# Pad asperities that still wear at vanishing interference

## Statement

**Conventions.** The wafer plane lies at a fixed separation $d$ from a reference plane in the pad. A summit of height $z$ has interference $u=z-d$, and $\phi(u)\,du$ is the number of summits per unit pad area with interference between $u$ and $u+du$. The freshly conditioned density is $\phi_0$. It is bounded, continuous at $u=0$ with $\phi_0(0)>0$, and has finite moments

$$n_0=\int_0^\infty\phi_0\,dx,\qquad m_0=\int_0^\infty x\,\phi_0\,dx .$$

Conditioning replaces each summit at rate $q$, whatever its height and age, by one drawn from the fresh population. Each summit in contact is a linear spring of stiffness $k$, so the load per unit area is $P=k\int_0^\infty u\,\phi\,du$, and the fresh pad carries $P_0=k\,m_0$.

**Basic result.** If a summit in contact is worn down at speed $cu$, the steady density for $u>0$ is

$$\phi(u)=\frac qc\,u^{q/c-1}\int_u^\infty x^{-q/c}\phi_0(x)\,dx,\qquad \frac{P}{P_0}=\frac{q}{q+c}.$$

The density diverges at the wafer plane when $q\le c$.

**Assumption examined.** The wear speed vanishes at zero interference. Dropping this, let the speed be $c(u+a)$ for $u>0$, with a length $a>0$, and zero for $u\le0$. A summit worn down to $u=0$ then rests there, without load, until it is renewed.

**First correction.** At fixed $d$, as $a\to0$,

$$P=\frac{q}{q+c}\left[P_0-\frac cq\,k\,a\,n_0\right]+o(a),$$

and for every $a>0$ the density at the plane, $\phi(0^+)$, is finite. For marginal conditioning, $q=c$, the load is

$$P=\tfrac12\left[P_0-k\,a\,n_0+k\,a^2\phi(0^+)\right],\qquad \phi(0^+)=\int_0^\infty\frac{\phi_0(x)}{x+a}\,dx .$$

## Where the assumption enters

With speed $cu$, a summit renewed at interference $x$ needs the time $c^{-1}\ln(x/u)$ to wear down to $u$. This time grows without bound as $u\to0$, so no summit reaches the plane by wear, and summits crowd just above it. Renewal has to remove them. The basic density shows the outcome near $u=0$:

- For $q<c$ the integral tends to a finite positive value, and $\phi$ grows as $u^{q/c-1}$.
- For $q=c$ the density is $\int_u^\infty\phi_0(x)\,dx/x$, which grows as $\phi_0(0)\ln(\ell/u)$ for any fixed length $\ell$.
- For $q>c$ the density tends to $q\,\phi_0(0)/(q-c)$.

With speed $c(u+a)$ the time to reach the plane is $c^{-1}\ln[(x+a)/a]$, which is finite. The crowd drains into the resting summits at $u=0$, and the divergence disappears.

## Proof

**Density.** Wear carries summits towards smaller $u$ with flux $c(u+a)\phi$. In the steady state, for $u>0$,

$$\frac{d}{du}\big[c(u+a)\phi\big]+q(\phi_0-\phi)=0 .$$

Put $r=q/c$ and $J=(u+a)\phi$. Division by $c$ and multiplication by $(u+a)^{-r}$ give

$$\frac{d}{du}\big[(u+a)^{-r}J\big]=-r\,(u+a)^{-r}\phi_0 .$$

No summits arrive from infinite height, so $J\to0$ as $u\to\infty$. Integration from $u$ to infinity yields

$$\phi(u)=r\,(u+a)^{r-1}\int_u^\infty(x+a)^{-r}\phi_0(x)\,dx .$$

Setting $a=0$ recovers the basic density.

**Load.** Let $M_0=\int_0^\infty\phi\,du$ and $M_1=\int_0^\infty u\,\phi\,du$ count the summits with $u>0$. Multiply the steady equation by $u$ and integrate by parts. The boundary term $uJ$ vanishes at $u=0$. It also vanishes at infinity, because $uJ\le r\int_u^\infty x\,\phi_0\,dx$. Hence

$$-c\,(M_1+aM_0)+q\,(m_0-M_1)=0,\qquad M_1=\frac{q\,m_0-c\,a\,M_0}{q+c}.$$

For $a=0$ this is the factor $q/(q+c)$.

**Count.** Integrating the steady equation itself gives

$$M_0=n_0-\frac{c\,a}{q}\,\phi(0^+),\qquad a\,\phi(0^+)=r\int_0^\infty\left(\frac{a}{x+a}\right)^{r}\phi_0(x)\,dx .$$

The bracketed ratio lies below 1 and tends to zero for each $x>0$. By dominated convergence $a\,\phi(0^+)\to0$, so $M_0\to n_0$. Inserting this limit in $M_1$ proves the first correction. Inserting the full $M_0$ with $q=c$ proves the marginal formula. ∎

## Marginal conditioning on an oxide-polishing pad

Take a model pad for polishing oxide films, with an assumed exponential fresh density $\phi_0(x)=(n_0/s)\,e^{-x/s}$. Then $m_0=n_0s$. With $\alpha=a/s$ and

$$G=e^{\alpha}\int_\alpha^\infty\frac{e^{-t}}{t}\,dt,$$

the marginal formulas become

$$\frac{P}{P_0}=\tfrac12\left(1-\alpha+\alpha^2G\right),\qquad \frac{\phi(0^+)}{\phi_0(0)}=G .$$

The assumed parameters are a height scale $s$ = 5000 nm, a wear coefficient $c$ = 0.002 s⁻¹, a renewal rate $q=c$, and a residual wear speed $ca$ = 1 nm/s at zero interference. They give $a$ = 500 nm and $\alpha$ = 0.100.

| Quantity | $a=0$ | First correction | Full marginal formula |
|---|---|---|---|
| $P/P_0$ | 0.500 | 0.450 | 0.460 |
| Change of load relative to $a=0$ | none | −10 % | −7.99 % |
| $\phi(0^+)/\phi_0(0)$ | divergent | not defined by this order | 2.01 |

The first correction thus lowers the load by the fraction $\alpha$, and the last term gives part of this back. The part returned is $\alpha^2G/\alpha=\alpha G$. By the count above, $\alpha G$ is also the fraction $1-M_0/n_0$ of summits resting at the plane, here 20.1 %. Those summits have stopped wearing, so the residual speed no longer acts on them.

The full load lies above the first correction throughout, and the gap widens as $\alpha$ grows. The curves show $P/P_0$ against $\alpha=a/s$ for the exponential fresh density with $q=c$, at fixed separation $d$. The vertical line marks the model pad, $\alpha$ = 0.100.

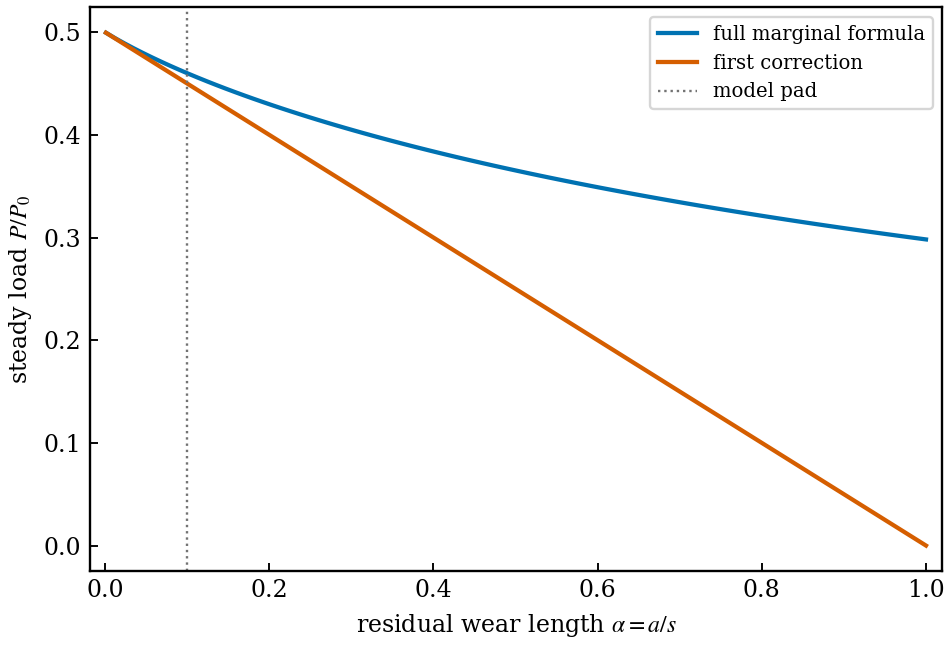

**Trace of the divergence.** As $\alpha\to0$, $G=\ln(1/\alpha)-\gamma+o(1)$, where $\gamma$ is Euler's constant. The density at the plane therefore grows logarithmically as the residual wear is switched off. The term after the first correction in $P/P_0$ is $\tfrac12\alpha^2\ln(1/\alpha)$, not a multiple of $\alpha^2$.

**At fixed load.** Suppose that the exponential form holds at all heights the plane reaches. Then $n_0\propto e^{-d/s}$, while $s$ and $\alpha$ do not depend on $d$. Equal steady loads with and without residual wear require the separation to change by

$$\Delta d=s\,\ln\left(1-\alpha+\alpha^2G\right),$$

which is −416 nm for the model pad. The negative sign means that the wafer plane sits closer to the pad.